# Appendix: Shape derivative of a diffraction amplitude at a sharp wall

## A.1 Premises and conventions

All fields vary as $e^{-i\omega t}$, and $k_0=\omega/c=2\pi/\lambda$. The symbol $\varepsilon$ denotes the relative permittivity, and $\mathbf D=\varepsilon\mathbf E$ is the electric displacement divided by $\varepsilon_0$. Dot products of complex vectors are bilinear: neither factor is conjugated. The derivation rests on four premises.

1. The media are linear, local, isotropic and non-magnetic. The permittivity is piecewise constant and non-zero, with $\operatorname{Im}\varepsilon\ge0$. The interfaces carry no free surface charge or current.
2. The structure is periodic in $\boldsymbol\rho=(x,y)$, with a cell of area $A$. There is vacuum above a plane $z=z_+$ and a homogeneous substrate below a plane $z=z_-$. All interfaces lie between these planes, before and after they are moved.
3. The interfaces are smooth, apart from the right-angled edges treated in Section A.6.
4. The scattering problem has a unique solution that depends continuously on the shape. As a displacement tends to zero, the field on each side of the displaced interface tends to the original field on the same side, uniformly away from edges.

By premise 1, Maxwell's equations reduce to

$$\nabla\times\nabla\times\mathbf E=k_0^2\,\varepsilon\,\mathbf E .\tag{A1}$$

At an interface the tangential field $\mathbf E_t$, the tangential part of $\nabla\times\mathbf E$ and the normal component $D_n$ are continuous.

A plane wave with unit polarisation vector $\mathbf e_0$ and in-plane wavevector $\mathbf K_0$ is incident from above. By Bloch's theorem the field for $z\ge z_+$ is

$$\mathbf E=\mathbf e_0\,e^{i\mathbf K_0\cdot\boldsymbol\rho-i\gamma_0z}+\sum_j\mathbf R_j\,e^{i\mathbf K_j\cdot\boldsymbol\rho+i\gamma_jz}.\tag{A2}$$

Here $\mathbf K_j=\mathbf K_0+\mathbf G_j$, the $\mathbf G_j$ are the reciprocal lattice vectors, and $\gamma_j=(k_0^2-K_j^2)^{1/2}$ has non-negative real and imaginary parts. In the substrate every wave travels or decays downward.

Select a propagating reflected order $m$, so that $\gamma_m>0$, and a real unit vector $\mathbf u$ perpendicular to its wavevector $(\mathbf K_m,\gamma_m)$. The amplitude to be differentiated is

$$r=\mathbf u\cdot\mathbf R_m ,$$

with its phase referred to the fixed origin of coordinates.

The **reciprocal field** $\tilde{\mathbf E}$ is the solution of (A1), in the undisplaced structure, for a unit wave of polarisation $\mathbf u$ launched back along that order. For $z\ge z_+$,

$$\tilde{\mathbf E}=\mathbf u\,e^{-i\mathbf K_m\cdot\boldsymbol\rho-i\gamma_mz}+\sum_j\tilde{\mathbf R}_j\,e^{-i\mathbf K_j\cdot\boldsymbol\rho+i\gamma_jz}.\tag{A3}$$

Its Bloch vector is $-\mathbf K_0$, up to a reciprocal lattice vector. It too consists of downward waves in the substrate.

## A.2 Change of the amplitude for a finite change of shape

Let a prime mark the displaced structure, with permittivity $\varepsilon'$, field $\mathbf E'$ and amplitude $r'$, under the illumination of (A2). Define

$$\mathbf J=\mathbf E'\times(\nabla\times\tilde{\mathbf E})-\tilde{\mathbf E}\times(\nabla\times\mathbf E').$$

Apply $\nabla\cdot(\mathbf a\times\mathbf b)=\mathbf b\cdot\nabla\times\mathbf a-\mathbf a\cdot\nabla\times\mathbf b$ to both terms. The products of two curls cancel, and (A1) for each field gives

$$\nabla\cdot\mathbf J=k_0^2\,(\varepsilon'-\varepsilon)\,\tilde{\mathbf E}\cdot\mathbf E' .\tag{A4}$$

Integrate (A4) over one cell between $z_-$ and $z_+$ and use the divergence theorem. The normal component of $\mathbf J$ is built from tangential components of the fields and their curls. It is therefore continuous across both the old and the new interfaces, which contribute no surface terms. The Bloch factors of $\mathbf E'$ and $\tilde{\mathbf E}$ are inverse to each other, so $\mathbf J$ is periodic and the fluxes through opposite side faces cancel. The two horizontal planes remain.

On these planes both fields are sums of transverse plane waves. A wave $\mathbf a\,e^{i\mathbf k\cdot\mathbf x}$ of $\mathbf E'$ and a wave $\tilde{\mathbf a}\,e^{i\tilde{\mathbf k}\cdot\mathbf x}$ of $\tilde{\mathbf E}$, with $\mathbf x=(x,y,z)$, contribute

$$J_z=i\left[(\tilde k_z-k_z)\,\mathbf a\cdot\tilde{\mathbf a}-\tilde a_z\,(\mathbf a\cdot\tilde{\mathbf k})+a_z\,(\tilde{\mathbf a}\cdot\mathbf k)\right]e^{i(\mathbf k+\tilde{\mathbf k})\cdot\mathbf x}.\tag{A5}$$

The integral over the cell vanishes unless the in-plane wavevectors are opposite. Both waves then have the same $k_z^2$, which leaves two cases.

- If $\tilde k_z=k_z$, then $\mathbf k+\tilde{\mathbf k}=2k_z\hat{\mathbf z}$. Transversality gives $\mathbf a\cdot\tilde{\mathbf k}=2k_za_z$ and $\tilde{\mathbf a}\cdot\mathbf k=2k_z\tilde a_z$, so $J_z=0$.
- If $\tilde k_z=-k_z$, then $\tilde{\mathbf k}=-\mathbf k$. The last two terms vanish by transversality, and $J_z=-2ik_z\,\mathbf a\cdot\tilde{\mathbf a}$.

On the lower plane all waves go downward, so the flux is zero. On the upper plane two pairs are of the second kind. One is order $m$ of $\mathbf E'$ with the incident wave of $\tilde{\mathbf E}$. The other is the incident wave of $\mathbf E'$ with the wave $j=0$ of (A3). Hence

$$-2iA\left(\gamma_m r'-\gamma_0\,\mathbf e_0\cdot\tilde{\mathbf R}_0\right)=k_0^2\int_{\rm cell}(\varepsilon'-\varepsilon)\,\tilde{\mathbf E}\cdot\mathbf E'\,dV .\tag{A6}$$

For $\varepsilon'=\varepsilon$ this is the reciprocity relation $\gamma_m r=\gamma_0\,\mathbf e_0\cdot\tilde{\mathbf R}_0$. Using it to eliminate $\tilde{\mathbf R}_0$ from (A6) gives

$$r'-r=\frac{ik_0^2}{2\gamma_mA}\int_{\rm cell}(\varepsilon'-\varepsilon)\,\tilde{\mathbf E}\cdot\mathbf E'\,dV .\tag{A7}$$

No expansion in the displacement or in the contrast has been made. The integrand pairs the field of the displaced structure with the reciprocal field of the undisplaced one.

## A.3 The limit of a small displacement

Let $S$ be the interface between materials 1 and 2 within one cell, with unit normal $\mathbf n$ pointing from 1 into 2. Move each point of $S$ by $h\,\mathbf n$, where $h$ is a smooth periodic function of position on $S$. Material 1 grows where $h>0$. The limit is taken by scaling $h$ to zero with its profile fixed.

The integrand of (A7) is confined to the layer swept by the interface. At a distance $\zeta$ from $S$ the volume element is $[1+O(\zeta)]\,dS\,d\zeta$, so curvature enters at second order in $h$. The continuity conditions give the limiting fields on the two sides of $S$ as

$$\mathbf E^{(1)}=\mathbf E_t+\frac{D_n}{\varepsilon_1}\,\mathbf n,\qquad \mathbf E^{(2)}=\mathbf E_t+\frac{D_n}{\varepsilon_2}\,\mathbf n,\tag{A8}$$

and likewise for $\tilde{\mathbf E}$.

**Where $h>0$,** the layer has thickness $h$ and $\varepsilon'-\varepsilon=\varepsilon_1-\varepsilon_2$. In the displaced structure it belongs to material 1, so $\mathbf E'\to\mathbf E^{(1)}$ by premise 4. In the undisplaced structure it belongs to material 2, so $\tilde{\mathbf E}\to\tilde{\mathbf E}^{(2)}$. Its contribution to the integral, per unit area, is

$$h\,(\varepsilon_1-\varepsilon_2)\,\mathbf E^{(1)}\cdot\tilde{\mathbf E}^{(2)}+o(h).$$

**Where $h<0$,** the layer has thickness $-h$ and $\varepsilon'-\varepsilon=\varepsilon_2-\varepsilon_1$, and the two sides exchange roles. The contribution is

$$h\,(\varepsilon_1-\varepsilon_2)\,\mathbf E^{(2)}\cdot\tilde{\mathbf E}^{(1)}+o(h).$$

By (A8) the two mixed products are equal:

$$\mathbf E^{(1)}\cdot\tilde{\mathbf E}^{(2)}=\mathbf E^{(2)}\cdot\tilde{\mathbf E}^{(1)}=\mathbf E_t\cdot\tilde{\mathbf E}_t+\frac{D_n\tilde D_n}{\varepsilon_1\varepsilon_2}.\tag{A9}$$

The first-order change is thus linear in $h$ for either sign. Since $(\varepsilon_1-\varepsilon_2)/(\varepsilon_1\varepsilon_2)=-(1/\varepsilon_1-1/\varepsilon_2)$, equation (A7) becomes $r'-r=\delta r+o(h)$, with

$$\boxed{\;\delta r=\frac{ik_0^2}{2\gamma_mA}\int_S h\left[(\varepsilon_1-\varepsilon_2)\,\mathbf E_t\cdot\tilde{\mathbf E}_t-\left(\frac1{\varepsilon_1}-\frac1{\varepsilon_2}\right)D_n\tilde D_n\right]dS\;}\tag{A10}$$

This is the shape derivative for smooth interfaces under premises 1 to 4, which admit absorbing media and do not require a small contrast. Edges are treated in Section A.6 under further conditions.

Every field component in (A10) is continuous across $S$, so the integral can be evaluated on either side. Exchanging the labels 1 and 2 reverses the signs of both $h$ and the bracket and leaves $\delta r$ unchanged. The fields do not depend on $h$, so two solutions of the undisplaced problem give the derivative of $r$ for every displacement profile.

The mixed product in (A9) fixes the weight of the normal term. Taking both fields on side 2 would multiply that term by $\varepsilon_1/\varepsilon_2$, and taking both on side 1 would multiply it by $\varepsilon_2/\varepsilon_1$.

## A.4 Line gratings in TM light

Let the structure be invariant along $y$, with pitch $p$ along $x$, and let $xz$ be the plane of incidence. In TM light the magnetic field is along $y$. With $U=(\mu_0/\varepsilon_0)^{1/2}H_y$, the laws of Ampère and Faraday read

$$D_x=-\frac{i}{k_0}\,\partial_zU,\qquad D_z=\frac{i}{k_0}\,\partial_xU,\qquad \partial_zE_x-\partial_xE_z=ik_0U .\tag{A11}$$

They combine into $\nabla\cdot(\varepsilon^{-1}\nabla U)+k_0^2U=0$, with $U$ and $\varepsilon^{-1}\partial_nU$ continuous at interfaces.

By (A11), a vacuum wave $U=e^{i\mathbf k\cdot\mathbf x}$ has $\mathbf E=(k_z,0,-k_x)/k_0$. Give the incident wave unit amplitude in $U$ and choose $\mathbf u=(\gamma_m,0,-K_m)/k_0$. Then $r$ is the amplitude of $U$ in order $m$.

The incident wave of the reciprocal field has the same electric vector $\mathbf u$ and the opposite wavevector, so its magnetic amplitude is $-1$. Therefore $\tilde U=-V$, where $V$ is the TM solution with incident wave $e^{-iK_mx-i\gamma_mz}$.

According to (A11), $\mathbf D$ is $i/k_0$ times the gradient of $U$ turned through a right angle. With $l$ the arc length along the profile, it follows that

$$k_0^2\,\mathbf E_t\cdot\tilde{\mathbf E}_t=\frac{\partial_nU}{\varepsilon}\,\frac{\partial_nV}{\varepsilon},\qquad k_0^2\,D_n\tilde D_n=\partial_lU\,\partial_lV .$$

The length of the cell along $y$ cancels between $dS$ and $A$, and (A10) becomes

$$\delta r=\frac{i}{2\gamma_mp}\int h\left[(\varepsilon_1-\varepsilon_2)\,\frac{\partial_nU}{\varepsilon}\,\frac{\partial_nV}{\varepsilon}-\left(\frac1{\varepsilon_1}-\frac1{\varepsilon_2}\right)\partial_lU\,\partial_lV\right]dl .\tag{A12}$$

## A.5 Check on a shallow corrugation

Let material 1 fill $z<0$ under vacuum, so that $\varepsilon_2=1$, and displace the surface to $z=h(x)=\sum_jh_je^{iG_jx}$. Define $\beta_j=(\varepsilon_1k_0^2-K_j^2)^{1/2}$, with the same choice of branch as for $\gamma_j$. Matching at the flat surface gives the transmission amplitudes $t_j=2\varepsilon_1\gamma_j/(\varepsilon_1\gamma_j+\beta_j)$. Below the surface,

$$U=t_0\,e^{iK_0x-i\beta_0z},\qquad V=t_m\,e^{-iK_mx-i\beta_mz}.$$

The integral in (A12) selects the coefficient $h_m$ and gives

$$\delta r=2ih_m\gamma_0\,\frac{(\varepsilon_1-1)(\varepsilon_1K_0K_m-\beta_0\beta_m)}{(\varepsilon_1\gamma_0+\beta_0)(\varepsilon_1\gamma_m+\beta_m)} .\tag{A13}$$

The same amplitude follows from the boundary conditions without reciprocity. On $z=h(x)$ the quantities $U$ and $\varepsilon^{-1}[\partial_zU-(dh/dx)\,\partial_xU]$ are continuous. Expand both to first order in $h$, and let $\delta t$ be the change of the transmitted amplitude in order $m$. The terms in $e^{iK_mx}$ give

$$\delta r-\delta t=-ih_mt_0\beta_0\left(1-\frac1{\varepsilon_1}\right),\qquad \gamma_m\,\delta r+\frac{\beta_m}{\varepsilon_1}\,\delta t=ih_mt_0K_0K_m\left(1-\frac1{\varepsilon_1}\right).$$

Eliminating $\delta t$ reproduces (A13). For $m=0$, equation (A13) reduces to $\delta r=-2i\gamma_0h_0r$. This is the first-order term of the phase factor $e^{-2i\gamma_0h_0}$ acquired on raising a flat surface by $h_0$.

## A.6 Fins with right-angled edges

Let fins of material 1 occupy $|x|<w/2$, $-d<z<0$ in each period, on a substrate of the same material, with material 2 being vacuum. Assume $\operatorname{Re}(\varepsilon_1/\varepsilon_2)>0$. Each wall ends in two right-angled edges, whose contribution to (A7) has to be bounded.

Take polar coordinates $(s,\varphi)$ about a top edge, with material 1 in $|\varphi|<\pi/4$. As $s\to0$ the derivative terms of the wave equation dominate, so the leading non-constant terms of $U$ solve $\nabla\cdot(\varepsilon^{-1}\nabla U)=0$ and vary as $s^\nu$. Finite field energy requires $\operatorname{Re}\nu>0$. We extend premise 4 by assuming that the coefficients of these terms stay bounded as the wall moves.

A solution even in $\varphi$ is proportional to $s^\nu\cos\nu\varphi$ in material 1 and to $s^\nu\cos\nu(\pi-|\varphi|)$ in material 2. Put $\psi=\nu\pi/4$. Continuity of $U$ and $\varepsilon^{-1}\partial_\varphi U$ at $\varphi=\pi/4$ requires

$$0=\varepsilon_2\sin\psi\cos3\psi+\varepsilon_1\cos\psi\sin3\psi=\tfrac12\sin2\psi\,\left[2(\varepsilon_1+\varepsilon_2)\cos2\psi+\varepsilon_1-\varepsilon_2\right].$$

For an odd solution, sines replace the cosines in $U$, and the same condition results with $\varepsilon_1$ and $\varepsilon_2$ exchanged. At the foot of the fin the two materials exchange places, so the set of exponents is the same. Apart from even integers, the exponents obey

$$\cos\frac{\nu\pi}{2}=\pm\frac{\kappa}{2},\qquad \kappa=\frac{\varepsilon_1-\varepsilon_2}{\varepsilon_1+\varepsilon_2}.\tag{A14}$$

The assumption on $\varepsilon_1/\varepsilon_2$ gives $|\kappa|<1$. The real part of the left side of (A14) is $\cos(\tfrac\pi2\operatorname{Re}\nu)\cosh(\tfrac\pi2\operatorname{Im}\nu)$. Hence $|\cos(\tfrac\pi2\operatorname{Re}\nu)|<1/2$, and so $\operatorname{Re}\nu>2/3$. Thus $U$ is bounded near an edge, and $|\mathbf E|$ is bounded by a constant times $s^{-1/3}$.

Two consequences follow. First, the flux of $\mathbf J$ through a tube of radius $s$ around an edge is $O(s^{2/3})$ and vanishes with $s$, so (A7) holds for the fins.

Second, consider a point of the swept layer at a vertical distance $\sigma$ from the nearer end of the wall. It is at least $\sigma$ away from both the old and the new edge, so the integrand of (A7) is bounded by $M\sigma^{-2/3}$, with $M$ independent of $h$. The part of the layer with $\sigma<\ell$ then contributes, per unit length along $y$, at most

$$|h|\int_0^\ell M\sigma^{-2/3}\,d\sigma=3M|h|\,\ell^{1/3}.$$

Divide by $h$, let $h\to0$ on the rest of the wall, and then let $\ell\to0$. The edges add no separate term, and (A12) holds as a convergent improper integral.

A symmetric increase $\delta w$ of the linewidth moves each wall by $h=\delta w/2$. The horizontal faces have no normal displacement. With $\varepsilon_2=1$,

$$\frac{\partial r}{\partial w}=\frac{i}{4\gamma_mp}\sum_{x=\pm w/2}\int_{-d}^{0}\left[(\varepsilon_1-1)\,\frac{\partial_xU}{\varepsilon}\,\frac{\partial_xV}{\varepsilon}+\left(1-\frac1{\varepsilon_1}\right)\partial_zU\,\partial_zV\right]dz .\tag{A15}$$

## A.7 Closed form in the fine-pitch model

We evaluate (A15) for the specular order in a model defined by one further premise. The fields are those of the limit $p\to0$ at fixed fill factor $f=w/p$, and over the whole height of the fins they vary along $z$ on a scale independent of $p$.

The components $U$, $D_x$ and $E_z$ are continuous at the walls. By (A11) and $\nabla\cdot\mathbf D=0$, their $x$ derivatives stay bounded in this limit, so their variation across one period vanishes with $p$. The period averages of the other two components are then $\langle E_x\rangle=D_x/\varepsilon_x$ and $\langle D_z\rangle=\varepsilon_zE_z$, where

$$\frac1{\varepsilon_x}=\frac f{\varepsilon_1}+1-f,\qquad \varepsilon_z=f\varepsilon_1+1-f .\tag{A16}$$

Write $U=F(z)\,e^{iK_0x}$. Mirror symmetry in $x$ gives $V=F(z)\,e^{-iK_0x}$. Averaging the second equation of (A11) over a period gives $E_z=-K_0U/(k_0\varepsilon_z)$. On the walls, therefore,

$$\frac{\partial_xU}{\varepsilon}=\frac{iK_0U}{\varepsilon_z},\qquad \frac{\partial_xV}{\varepsilon}=-\frac{iK_0V}{\varepsilon_z}.\tag{A17}$$

Averaging the third equation of (A11) gives

$$\partial_z^2F+q^2F=0,\qquad q^2=\varepsilon_x\left(k_0^2-\frac{K_0^2}{\varepsilon_z}\right),$$

and we take $\operatorname{Im}q\ge0$. At $z=0$ and $z=-d$, both $U$ and $\langle E_x\rangle$ are continuous. With $Y=q/\varepsilon_x$, the reflection coefficients of the top and bottom of the layer are

$$r_a=\frac{\gamma_0-Y}{\gamma_0+Y},\qquad r_b=\frac{Y-\beta_0/\varepsilon_1}{Y+\beta_0/\varepsilon_1}.$$

Put $F=C\,(e^{-iqz}+Be^{iqz})$. The conditions at the bottom fix $B$, and those at the top fix $C$ and $r$:

$$B=r_b\,e^{2iqd},\qquad C=\frac{1+r_a}{1+r_aB},\qquad r=\frac{r_a+B}{1+r_aB}.\tag{A18}$$

Integrating the exponentials over the height gives

$$\int_{-d}^0F^2\,dz=C^2(L+2Bd),\qquad \int_{-d}^0(\partial_zF)^2\,dz=-q^2C^2(L-2Bd),$$

where $L=(e^{2iqd}-1)(1+r_bB)/(2iq)$. The two walls contribute equally to (A15). Inserting (A17) and these integrals yields $\partial r/\partial w=S_t+S_n$, with the tangential and normal terms

$$S_t=\frac{i(\varepsilon_1-1)K_0^2}{2\gamma_0p\,\varepsilon_z^2}\,C^2(L+2Bd),\qquad S_n=-\frac{i(1-1/\varepsilon_1)\,q^2}{2\gamma_0p}\,C^2(L-2Bd).\tag{A19}$$

At normal incidence $K_0=0$, and the sensitivity of the model reduces to $S_n$. For the reflectance $\mathcal R=|r|^2$ and the phase $\phi=\arg r$, the chain rule gives

$$\frac{\partial\mathcal R}{\partial w}=2\operatorname{Re}\left(r^*\frac{\partial r}{\partial w}\right),\qquad \frac{\partial\phi}{\partial w}=\operatorname{Im}\left(\frac1r\,\frac{\partial r}{\partial w}\right).\tag{A20}$$

## A.8 Numerical illustration: linewidth sensitivity of fins at 405 nm

TM light of wavelength 405 nm is incident at 65° from the normal, in the plane perpendicular to the fins. A model semiconductor with an assumed permittivity $\varepsilon_1$ = 30 + 4i stands in for the silicon of the fins and substrate. The assumed pitch is 24 nm, the assumed linewidth 6 nm and the assumed height 50 nm. The results below belong to the fine-pitch model with these parameters.

The permittivity has a positive real part, as Section A.6 requires, and the leading edge exponent from (A14) has $\operatorname{Re}\nu$ = 0.690. The fill factor is 0.25, so (A16) gives $\varepsilon_x$ = 1.32 + 0.0019i and $\varepsilon_z$ = 8.25 + 1i. By (A18), the amplitude referred to the plane of the fin tops has real part −0.507 and imaginary part 0.507. The reflectance is 0.514.

The table lists the two terms of (A19), their sum, and the sensitivities that follow from (A20). Its last row is obtained without the wall integral, from a central difference of (A18) between two linewidths 0.01 nm apart.

| Contribution | $\operatorname{Re}\,\partial r/\partial w$ (nm⁻¹) | $\operatorname{Im}\,\partial r/\partial w$ (nm⁻¹) | $\partial\mathcal R/\partial w$ (nm⁻¹) | $\partial\phi/\partial w$ (degrees per nm) |
|---|---|---|---|---|
| Tangential term $S_t$ | -0.01123 | -0.00273 | 0.00862 | 0.789 |
| Normal term $S_n$ | -0.00362 | -0.01079 | -0.00726 | 0.814 |
| Sum | -0.01485 | -0.01351 | 0.00137 | 1.603 |
| Central difference | -0.01485 | -0.01351 | 0.00137 | 1.603 |

The wall integral agrees with the central difference. In the reflectance the tangential and normal terms have opposite signs, and their sum is smaller in magnitude than either term. In the phase they have the same sign and add. At $w$ = 6 nm, the derivatives with respect to the linewidth of the model fins are 0.00137 nm⁻¹ for the reflectance and 1.60 degrees per nm for the phase of the specular TM amplitude.

The tangential and normal contributions to $\partial\mathcal R/\partial w$ from (A19) are compared below with the total from the central difference of (A18), as functions of the fin height $d$ at $w$ = 6 nm and $p$ = 24 nm, with the same permittivity and illumination. All three vanish with the height of the walls. At the marked height of 50 nm the two contributions nearly cancel, so neither alone approximates the total.

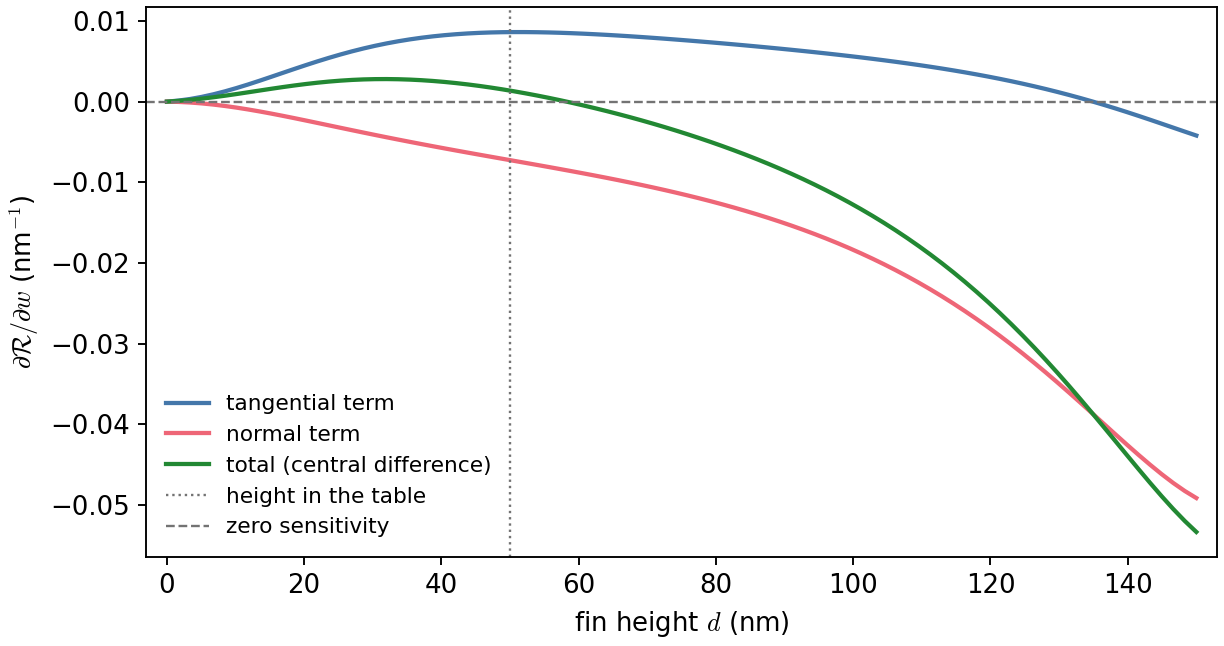

